# False dilution of an ammonia plume on an upwind grid

## The case and its conventions

**Student:** I have a computed ammonia plume drifting towards an angled exhaust inlet. The grid reports a peak of 12 ppm at the inlet. I want to remove the dilution that the grid itself has added.

**Lecturer:** State the model first.

**Student:** The air moves steadily and uniformly at $U$ = 0.5 m/s up to the reading point. Its direction makes an angle $a$ = 30° with the $x$ grid lines. The cells are rectangles with $\Delta x$ = 40 mm and $\Delta y$ = 20 mm. The ammonia is a dilute passive tracer with mole fraction $c$, and nothing varies in the third direction.

**Lecturer:** And the physical mixing?

**Student:** I use an assumed uniform, isotropic diffusivity $D$ = 10 cm²/s. The plume starts at $s=0$ as a centred Gaussian with an assumed standard deviation $\sigma_0$ = 50 mm. The inlet is at $s=L$ = 1 m. Here $s$ runs along the flow and $n$ across it:

$$s=x\cos a+y\sin a,\qquad n=-x\sin a+y\cos a,\qquad 0\le a\le \pi/2 .$$

Advection uses first-order upwind differences, and physical diffusion uses central differences.

## Wrong attempt: the one-dimensional value at every angle

**Lecturer:** This attempt is wrong, and we label it so before reading it. Go through it line by line.

**Student:** Under protest.

**W1.** In one dimension, the upwind difference expands as

$$U\,\frac{c_i-c_{i-1}}{\Delta x}=U\,c'-\frac{U\Delta x}{2}\,c''+\dots$$

so the scheme adds a diffusivity $U\Delta x/2$.

**W2.** The plume therefore spreads across the stream with the extra diffusivity $D_w=U\Delta x/2$, whatever the angle. Here that is 100 cm²/s.

**W3.** A cross-stream diffusivity $K$ gives the variance $\sigma^2=\sigma_0^2+2Ks/U$. I use $K=D$ for the physical plume and $K=D+D_w$ for the computed one.

**W4.** Both plumes carry the same amount of ammonia. With Gaussian profiles, their peaks are inversely proportional to $\sigma$, so

$$c_{\text{phys}}=c_{\text{grid}}\sqrt{\frac{\sigma_0^2+2(D+D_w)L/U}{\sigma_0^2+2DL/U}} .$$

The wrong answer is 32.1 ppm. My alarm is set at 25 ppm, so I conclude that the plume would trip it.

## The symptom

**Lecturer:** Turn the flow parallel to the $x$ grid lines and set $D=0$. What does the scheme say?

**Student:** With $a=0$ there is no $y$ velocity, so

$$U\,\frac{c_{i,j}-c_{i-1,j}}{\Delta x}=0,\qquad c_{i,j}=c_{i-1,j}.$$

Each row copies its upstream value.

**Lecturer:** How much does the plume widen?

**Student:** It doesn't. But W2 and W3 make its standard deviation grow from 50 mm to 206 mm over the same distance. Still, that is a test at zero angle. My flow is oblique.

**Lecturer:** W2 claims every angle, and one counterexample refutes that claim. The oblique case needs its own derivation.

## The faulty line

**Student:** W1 looks sound to me.

**Lecturer:** It is. The fault is in W2. The second derivative in W1 is taken along $x$. At $a=0$ that is the direction of the flow, so $U\Delta x/2$ acts along the plume. W2 moves it across the plume without projecting it.

**Student:** Then I should multiply by some function of the angle?

**Lecturer:** You also need the $y$ difference, which W2 leaves out.

## The mended derivation

**Student:** The velocity components are $u=U\cos a$ and $v=U\sin a$. I expand both upwind differences and keep terms through first order in the cell sides:

$$u\,c_x+v\,c_y=\left(D+\frac{u\Delta x}{2}\right)c_{xx}+\left(D+\frac{v\Delta y}{2}\right)c_{yy}.$$

**Lecturer:** Now rotate the derivatives. From the definitions of $s$ and $n$,

$$\partial_x=\cos a\,\partial_s-\sin a\,\partial_n,\qquad \partial_y=\sin a\,\partial_s+\cos a\,\partial_n .$$

**Student:** So $c_{xx}$ contributes $\sin^2 a\;c_{nn}$, and $c_{yy}$ contributes $\cos^2 a\;c_{nn}$. The added coefficient of $c_{nn}$ is

$$D_n=\frac{U}{2}\left(\Delta x\cos a\sin^2 a+\Delta y\sin a\cos^2 a\right),$$

which factors into

$$\boxed{D_n=\frac{U}{2}\,\sin a\cos a\,(\Delta x\sin a+\Delta y\cos a)} .$$

It vanishes at $a=0$ and at $a=\pi/2$.

The projection across the stream, which W2 skipped, gives the plotted $D_n$ as the flow angle varies, with $U$ = 0.5 m/s, $\Delta x$ = 40 mm and $\Delta y$ = 20 mm held fixed. For these cells $D_n$ stays below the constant $D_w$ of W2 at every angle, and at my 30° it is 40.4 cm²/s.

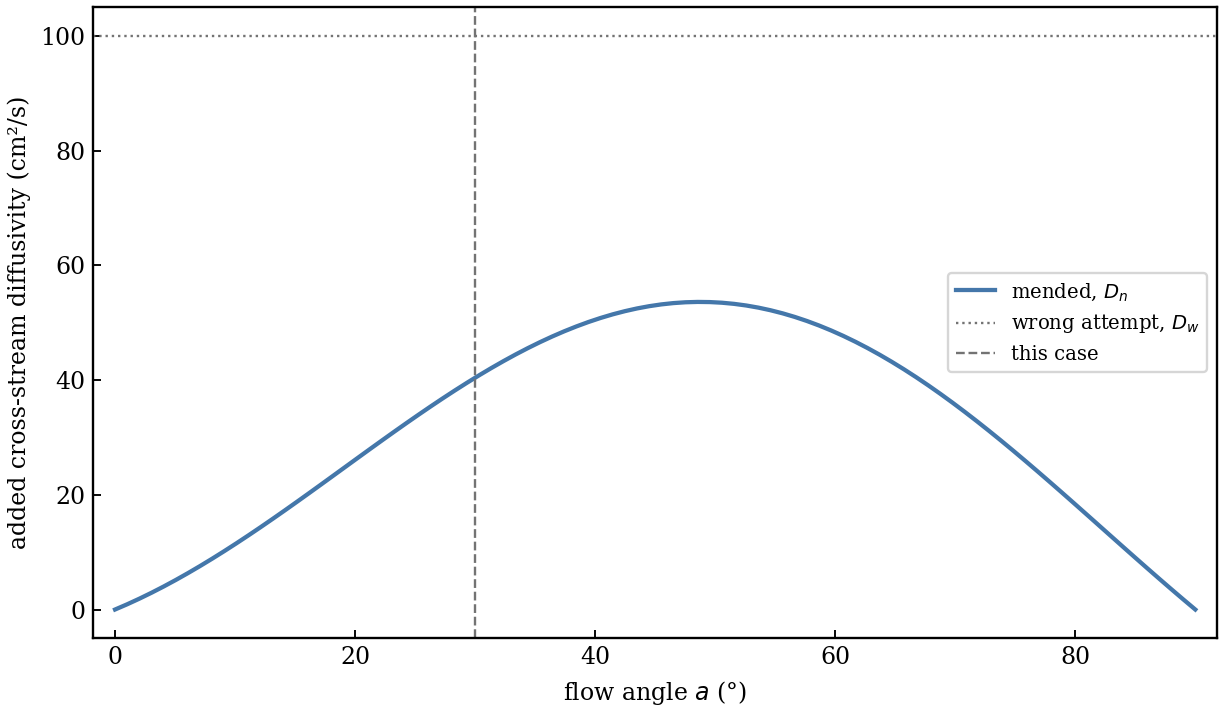

**Lecturer:** That removes the symptom.

**Student:** But the rotation also produces $c_{ss}$ and $c_{sn}$. You can't just ignore them.

**Lecturer:** We keep them. Write the rotated equation as

$$U c_s=K_{ss}c_{ss}+2K_{sn}c_{sn}+K_{nn}c_{nn},\qquad K_{nn}=D+D_n,$$

and define the moments $m_q(s)=\int n^q c\,dn$. Let $c$ and its derivatives vanish fast enough at large $|n|$ for the boundary terms to drop out. Integration by parts gives

$$\begin{aligned}
U m_0'&=K_{ss}m_0'',\\
U m_1'&=K_{ss}m_1''-2K_{sn}m_0',\\
U m_2'&=K_{ss}m_2''-4K_{sn}m_1'+2K_{nn}m_0 .
\end{aligned}$$

**Student:** The first equation allows a constant and a term $e^{Us/K_{ss}}$.

**Lecturer:** We exclude solutions that grow exponentially downstream. Then $m_0$ is constant. The second equation makes $m_1$ constant, and the centred start makes it zero. The third leaves

$$\frac{m_2}{m_0}=\sigma_0^2+\frac{2(D+D_n)s}{U}.$$

**Student:** So the other two coefficients drop out of the variance. W3 had the right form with the wrong diffusivity.

## Does the grid itself agree?

**Student:** I still distrust the truncated expansion. The program solves difference equations.

**Lecturer:** Then use them directly. Take $D=0$, $0<a<\pi/2$ and a source in one cell. The upwind balance is

$$c_{i,j}=p\,c_{i-1,j}+q\,c_{i,j-1},\qquad p=\frac{u/\Delta x}{u/\Delta x+v/\Delta y},\qquad q=1-p .$$

**Student:** A cell reached by $k$ steps in $x$ and $N-k$ steps in $y$ gets the binomial weight $\binom{N}{k}p^kq^{N-k}$, relative to the source cell.

**Lecturer:** Its cross-stream position is $n=-k\Delta x\sin a+(N-k)\Delta y\cos a$. Find the mean and variance over the diagonal with fixed $N$.

**Student:** Since $p\Delta x$ and $q\Delta y$ are in the ratio $u:v$, the mean of $n$ is zero. The variance of $n$ and the mean of $s$ are

$$\operatorname{var}(n)=Npq(\Delta x\sin a+\Delta y\cos a)^2,\qquad \langle s\rangle=\frac{NU}{u/\Delta x+v/\Delta y}.$$

Their ratio is

$$\frac{\operatorname{var}(n)}{\langle s\rangle}=\sin a\cos a\,(\Delta x\sin a+\Delta y\cos a)=\frac{2D_n}{U}.$$

**Lecturer:** This calculation used no Taylor expansion, and it returns the same $D_n$.

## The size of the error at the inlet

**Student:** Fine. I keep the Gaussian profiles as a premise and replace $D_w$ by $D_n$ in W4.

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Added cross-stream diffusivity, cm²/s | 100 | 40.4 |
| Computed plume standard deviation at the inlet, mm | 216 | 151 |
| Recovered peak, ppm | 32.1 | 22.4 |

**Lecturer:** What did the slip cost?

**Student:** It overstated the added diffusivity by a factor of 2.48 and the recovered peak by 43.2 %. The mended peak lies below the alarm setting of 25 ppm, so my conclusion reverses. These are results of the model with its assumed $D$ and $\sigma_0$. At least my mistake was on the cautious side.

**Lecturer:** For these cells, yes. Compare the two formulas for general cells. The slip understates the false diffusion when

$$\sin a\cos a\left(\sin a+\frac{\Delta y}{\Delta x}\cos a\right)>1 .$$

At 30° this happens once $\Delta y/\Delta x$ exceeds 2.09. The recovered peak is then too low.

## When the false dilution is small

**Student:** So my rule should be to make $D_n$ far smaller than $D$?

**Lecturer:** That is sufficient, but is it necessary? Write the ratio of the peaks.

**Student:**

$$\frac{c_{\text{grid}}}{c_{\text{phys}}}=\left[1+\frac{2D_nL/U}{\sigma_0^2+2DL/U}\right]^{-1/2}.$$

The false variance must be small compared with the whole physical variance, including the initial width.

**Lecturer:** Try an assumed source width of $\sigma_0$ = 300 mm on the same grid.

**Student:** The peak falls by 7.63 %, although $D_n$ is 4.04 times $D$. With my original source, it falls by 46.4 %.

**Lecturer:** Now find the cells that limit the loss to 5 % for the original source. Keep their shape.

**Student:** $D_n$ is proportional to the common scale factor $f$ of the cell sides. For a permitted fractional loss $\varepsilon$,

$$f=\left[\frac{1}{(1-\varepsilon)^2}-1\right]\frac{\sigma_0^2+2DL/U}{2D_nL/U}.$$

That gives $\Delta x$ = 1.74 mm and $\Delta y$ = 0.869 mm.

**Lecturer:** And if you align the grid with the flow instead?

**Student:** Then $\sin a\cos a=0$, so $D_n=0$. The cross-stream variance is the physical one, and the false dilution in this model disappears without smaller cells.